# Quarter-monolayer rule on polar faces of zinc blende and wurtzite

## Problem

A compound of a cation with $Z_c$ valence electrons and an anion with $Z_a$ valence electrons obeys the octet condition $Z_c+Z_a=8$. Every bulk atom has four neighbours of the other kind. The crystal ends in a cation plane, (111) in zinc blende or the basal plane in wurtzite, in which each cation has lost one neighbour.

(a) Show by electron counting that a cation vacancy fraction $x=1/4$ closes the shell, whatever $Z_c$ is.

(b) Show that on the Zn face of ZnO half a monolayer of OH does the same, and find which adatoms and trimers do so in a $2\times2$ cell.

(c) Derive the results again from electrostatics.

(d) State what each derivation assumes.

**Conventions.** One monolayer is one particle per cation site of the full surface plane. The elementary charge is $e>0$. A shell is closed when every bonding orbital and every anion dangling bond holds two electrons and every cation dangling bond is empty. For ZnO, $Z_c=2$ and $Z_a=6$; the filled Zn 3d shell is counted with the core.

## First derivation: counting electrons in bonds

**Step 1: electrons per bond.** Each atom divides its valence electrons equally among its four bonds. A cation gives $Z_c/4$ to each bond and an anion gives $Z_a/4$. Their sum is

$$\frac{Z_c}{4}+\frac{Z_a}{4}=\frac{8}{4}=2 ,$$

so each bulk bond holds one pair. A broken bond leaves $Z_c/4$ electrons in a cation dangling bond or $Z_a/4$ in an anion dangling bond.

**Step 2: supply and demand.** Remove a fraction $x$ of the surface cations as neutral atoms. Per original site there remain $1-x$ cations, each with one dangling bond. These are to be emptied, which releases

$$S=(1-x)\frac{Z_c}{4}.$$

Each removed cation had three anion neighbours in the plane below, so $3x$ anion dangling bonds appear per site. Each lacks $2-Z_a/4$ electrons, and filling them takes

$$D=3x\left(2-\frac{Z_a}{4}\right).$$

**Step 3: balance.** The octet condition gives $2-Z_a/4=Z_c/4$. Setting $S=D$,

$$(1-x)\frac{Z_c}{4}=3x\,\frac{Z_c}{4}
\quad\Longrightarrow\quad 1-x=3x
\quad\Longrightarrow\quad \boxed{x=\tfrac14}.$$

The factor $Z_c/4$ cancels, so the fraction is the same for every octet compound. It expresses a ratio of bonds: one dangling bond per remaining cation against three per vacancy.

The anion face follows by exchanging the roles. A fraction $y$ of missing anions exposes $3y$ cation dangling bonds, which release $3yZ_c/4$, while the $1-y$ remaining anions take up $(1-y)Z_c/4$. Hence $y=1/4$.

**Step 4: the $2\times2$ cell.** A periodic cell with $x=1/4$ contains a whole number of vacancies, so its number of sites is a multiple of four. The $2\times2$ cell has four sites and one vacancy. Three cations remain, and three of the four anions below have one dangling bond each. For ZnO the six dangling bonds contain

$$3\cdot\frac{2}{4}+3\cdot\frac{6}{4}=6$$

electrons, which are the three pairs that the three oxygen dangling bonds need.

**Step 5: coupling between dangling bonds.** Let the cation dangling bonds lie at energy $m+\Delta$ and the anion ones at $m-\Delta$, with $\Delta>0$, and let a matrix $T$ couple the two groups. Then

$$H-m=\begin{pmatrix}\Delta&T\\T^\dagger&-\Delta\end{pmatrix},\qquad
(H-m)^2=\Delta^2+\begin{pmatrix}TT^\dagger&0\\0&T^\dagger T\end{pmatrix}.$$

The matrices $TT^\dagger$ and $T^\dagger T$ have no negative eigenvalue. Every level $E$ therefore satisfies $|E-m|\ge\Delta$. When $T$ is switched on continuously from zero, no level crosses $m$, and the number of levels below $m$ remains the number of anion dangling bonds. The count of Step 3 survives this coupling.

**Step 6: hydroxyl on ZnO.** A neutral OH group has seven valence electrons. Two form the O–H bond, four form two lone pairs, and one is left for a bond to the surface. That bond needs two electrons, so each OH takes one electron from the surface. At OH coverage $\theta$ on a plane without vacancies,

$$\theta=\frac{Z_c}{4},\qquad \boxed{\theta=\tfrac12\ \text{for ZnO}}.$$

In the $2\times2$ cell the four Zn dangling bonds supply $4\cdot\frac24=2$ electrons and the two OH groups supply $2$. Together they fill two Zn–OH bonds, and the other two Zn dangling bonds are empty.

With vacancies and OH together, the electrons present per site equal those required when

$$(1-x)\frac{Z_c}{4}+3x\frac{Z_a}{4}+\theta=6x+2\theta .$$

Inserting $Z_a=8-Z_c$ gives

$$xZ_c+\theta=\frac{Z_c}{4}.$$

For ZnO this is $2x+\theta=\frac12$. Its end points are the two structures found above: $(x,\theta)=(\frac14,0)$ and $(0,\frac12)$. A full quarter of vacancies together with half a monolayer of OH violates the balance, so the two remedies are alternatives.

**Step 7: adatoms and trimers.** An adatom with $Z_{ad}$ valence electrons sits above three of the four cations of a $2\times2$ cell and forms three back bonds. The fourth cation keeps an empty dangling bond. The cell supplies $4\cdot Z_c/4+Z_{ad}=Z_c+Z_{ad}$ electrons. The back bonds need six, and the adatom's own dangling bond needs zero or two:

$$Z_c+Z_{ad}=6\ \text{(empty)}\qquad\text{or}\qquad Z_c+Z_{ad}=8\ \text{(lone pair)}.$$

In a III–V compound a group III adatom satisfies the first condition and a group V adatom the second. On the Zn face of ZnO a Zn adatom gives a total of four electrons and fails, whereas an O adatom gives a total of eight and closes the shell.

In an anion trimer each atom has one back bond, two bonds to its partners and one lone pair. The trimer covers three sites and leaves the fourth bare. Its three back bonds, three internal bonds and three lone pairs need $6+6+6=18$ electrons. On the cation face the bare site needs none; on the anion face it needs two more. The balances are

$$\text{cation face: } Z_c+3Z_a=18,\qquad \text{anion face: } Z_a+3Z_a=20 .$$

With $Z_c=8-Z_a$, each condition gives $Z_a=5$. This trimer therefore closes the shell in III–V compounds on both faces, with different totals, and does not do so in ZnO.

| Structure in the $2\times2$ cell | Electrons supplied | Electrons required |
|---|---|---|
| cation vacancy, any octet compound | $3Z_c/4+3Z_a/4=6$ | 6 |
| two OH on the Zn face of ZnO | $2+2=4$ | 4 |
| group III adatom, III–V cation face | $3+3=6$ | 6 |
| group V adatom, III–V cation face | $3+5=8$ | 8 |
| anion trimer, III–V cation face | $3+15=18$ | 18 |
| anion trimer, III–V anion face | $5+15=20$ | 20 |

The OH row counts the electrons of the surface bonds; the closed O–H bonds and lone pairs are left out on both sides.

## Second derivation: zero mean field in the crystal

**Step 1: charged planes.** Assign each bond pair to its anion. The cation then has charge $+Z_ce$ and the anion has charge $(Z_a-8)e=-Z_ce$. With area $A$ per site, the crystal is a stack of planes with charge densities $\pm\sigma$, where

$$\sigma=\frac{Z_ce}{A}.$$

Going inward from the cation face, a cation plane is followed at distance $d_1$ by an anion plane. The next cation plane follows at a further distance $d_2$. Three bonds per atom cross the first gap and one bond, parallel to the normal, crosses the second.

**Step 2: the spacings.** The four bond vectors $\mathbf b_i$ of a regular tetrahedron have equal length $b$ and sum to zero. One lies along the normal, so the other three have normal components of size $b/3$ in the opposite direction. Thus

$$d_1=\frac b3,\qquad d_2=b,\qquad \frac{d_2}{d_1+d_2}=\frac34 .$$

In wurtzite, with lattice constant $c$ and internal parameter $u$, the spacings are $d_2=uc$ and $d_1=(\frac12-u)c$. The tetrahedral ratio corresponds to $u=3/8$.

**Step 3: the field.** Let the outermost cation plane have charge density $Q_0$ in place of $\sigma$, and let the field outside the crystal be zero. Gauss's law for the plane-averaged field, counted positive inward, gives

$$E_1=\frac{Q_0}{\varepsilon_0},\qquad E_2=\frac{Q_0-\sigma}{\varepsilon_0}$$

in the short and the long gap. The next cation plane restores $E_1$, so the pattern repeats. The voltage drop over one repeat is

$$E_1d_1+E_2d_2=\frac{Q_0(d_1+d_2)-\sigma d_2}{\varepsilon_0}.$$

If it differs from zero, the total drop grows without bound with thickness. A zero mean field requires

$$\boxed{Q_0=\sigma\,\frac{d_2}{d_1+d_2}=\frac34\,\sigma}.$$

**Step 4: check on a finite slab.** Take $N$ cation–anion pairs of planes. Reduce the charge density of the outer cation plane by $\delta$ and make that of the outer anion plane less negative by the same $\delta$. For a neutral stack the drop between the outer planes is $-\sum_i q_iz_i/\varepsilon_0$, where $q_i$ is the charge density of plane $i$ and $z_i$ its depth. The sum gives

$$V_N=\frac{1}{\varepsilon_0}\Big\{N\sigma d_1-\delta\big[(N-1)(d_1+d_2)+d_1\big]\Big\}.$$

For $\delta=0$ the drop is $N\sigma d_1/\varepsilon_0$. For $\delta=\sigma d_1/(d_1+d_2)=\sigma/4$ it becomes

$$V_N=\frac{\sigma}{\varepsilon_0}\,\frac{d_1d_2}{d_1+d_2},$$

which does not depend on $N$.

**Step 5: vacancies and hydroxyl.** A vacancy fraction $x$ of formal cations leaves $Q_0=(1-x)\sigma$. Step 3 then gives $1-x=3/4$, hence $x=1/4$ for every $Z_c$.

An OH group whose surface bond pair is assigned to it has charge $-e$. It lies outside the cation plane, but the field below that plane depends on the sum of both charges. With vacancies and OH present,

$$(1-x)Z_c-\theta=\frac34Z_c
\quad\Longrightarrow\quad xZ_c+\theta=\frac{Z_c}{4}.$$

This is the line found in the first derivation. For ZnO without vacancies it gives $\theta=1/2$.

**Step 6: adatoms and trimers.** Relative to the full plane, the cation face needs an added charge density $-\sigma/4$. Over the four sites of a $2\times2$ cell this is $-Z_ce$. The anion face needs $+Z_ce$. For a III–V compound these charges are $\mp3e$.

- A group III adatom on the cation face owns three back-bond pairs: $3-6=-3$.
- A group V adatom also owns a lone pair: $5-8=-3$.
- An anion trimer on the cation face owns nine pairs: $15-18=-3$.
- On the anion face the three back-bond pairs already belong to the filled octets of the surface anions. The trimer owns six pairs: $15-12=+3$.

All four agree with the table.

**Step 7: partly covalent bonds.** Let the centre of each pair lie at $\lambda\mathbf b_i$ from the anion, with the same $\lambda$ for all four bonds. Moving the pairs there from the anion adds the dipole

$$-2e\lambda\sum_{i=1}^{4}\mathbf b_i=0 .$$

Each added group of charges is neutral and has no dipole, so it adds no voltage per repeat. Near the surface the pairs may move differently. Such a shift conserves the total surface charge and leaves the field deeper inside unchanged. The condition on $Q_0$ thus holds for any $\lambda$, with $Q_0$ counted in formal charges.

## Numbers for the Zn face of ZnO

The compiled room-temperature lattice constants are $a=$ 3.25 Å and $c=$ 5.207 Å (arXiv:1206.3780). The site area is $A=\sqrt3a^2/2=$ 9.15 Å$^2$, and an undistorted surface has

- 1.09 × 10¹⁵ cm$^{-2}$ Zn sites;
- 2.73 × 10¹⁴ cm$^{-2}$ vacancies at $x=1/4$;
- or 5.47 × 10¹⁴ cm$^{-2}$ OH groups at $\theta=1/2$.

With the assumed internal parameter $u=$ 0.375, formal charges $\pm2e$ and no screening, each cation–anion pair of planes in the uncompensated slab adds $\sigma d_1/\varepsilon_0=$ 25.8 V. This is a value of the point-charge model.

Which vacancy fraction keeps the voltage across a ZnO slab from growing with its thickness? The plot shows $V_N$ in this model at $u=$ 0.375, with the same fraction $x$ of Zn missing from the outer Zn plane and of O from the outer O plane; the lines join the values at whole $N$. Only at $x=1/4$ does the drop stay constant, at 19.3 V, while it rises with $N$ for the smaller fractions shown and falls through zero to negative values for $x=3/8$.

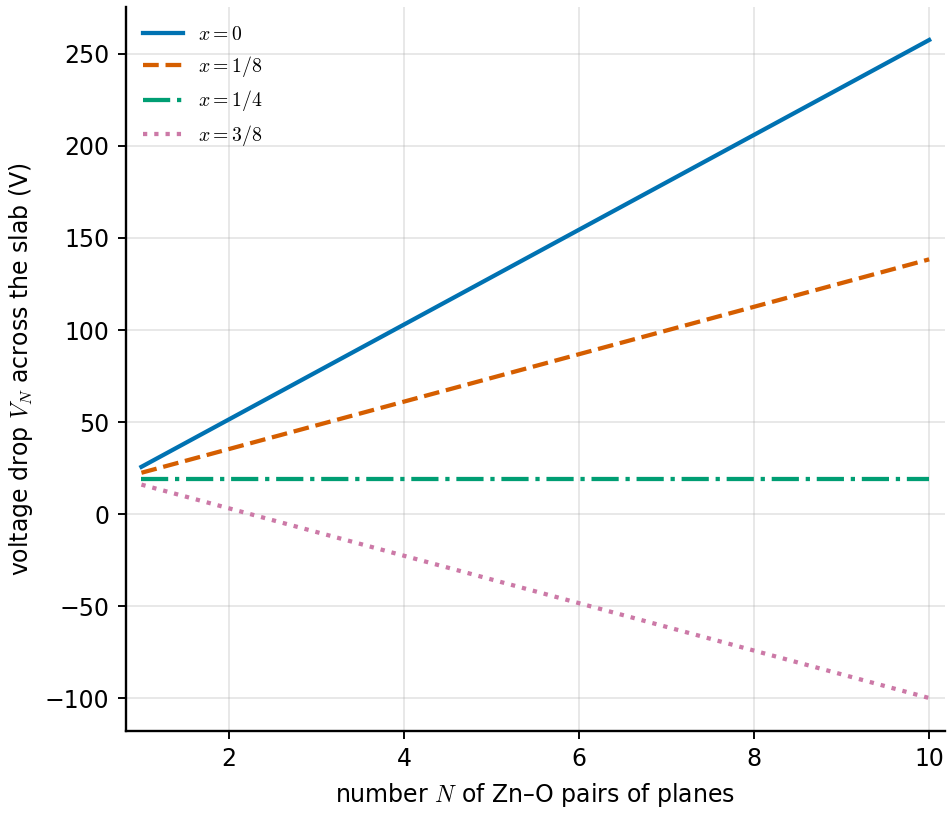

## What each derivation assumes

**Electron counting** assumes fourfold coordination, the octet condition and equal division of an atom's electrons among its bonds. It assumes that anion dangling bonds lie below the Fermi level and cation dangling bonds above it. Step 5 derives the stability of this order for coupling between the two groups at common energies $m\pm\Delta$; for other couplings the order is a premise. Bond lengths and electrostatic energies do not enter.

**Electrostatics** assumes an insulating interior with zero mean field, zero field outside, and closed shells that fix the formal charges. It needs the spacing ratio $d_2/d_1=3$ but no energies of dangling bonds. Tetrahedral symmetry supplies this ratio in zinc blende. In wurtzite $u=3/8$ is a separate premise.

The role of that premise can be computed. If the four bonds are instead assumed equally long at the compiled $a$ and $c$, then

$$u^2c^2=\frac{a^2}{3}+\left(\frac12-u\right)^2c^2
\quad\Longrightarrow\quad u=\frac14+\frac{a^2}{3c^2},$$

which gives $u=$ 0.3799. In the point-charge stack, zero mean field would then require $x=1-2u=$ 0.240. At $x=1/4$ the mean field is $(\frac34-2u)\sigma/\varepsilon_0$, with $\frac34-2u=$ −0.0097; the negative sign means that it points outward. The electron count, which contains no lengths, still gives $x=1/4$. The two derivations coincide under the premise $u=3/8$.

Neither derivation compares the energies of different closed-shell structures. Both therefore give the condition $2x+\theta=\frac12$ for the Zn face of ZnO, and neither selects between one quarter of Zn vacancies and half a monolayer of OH.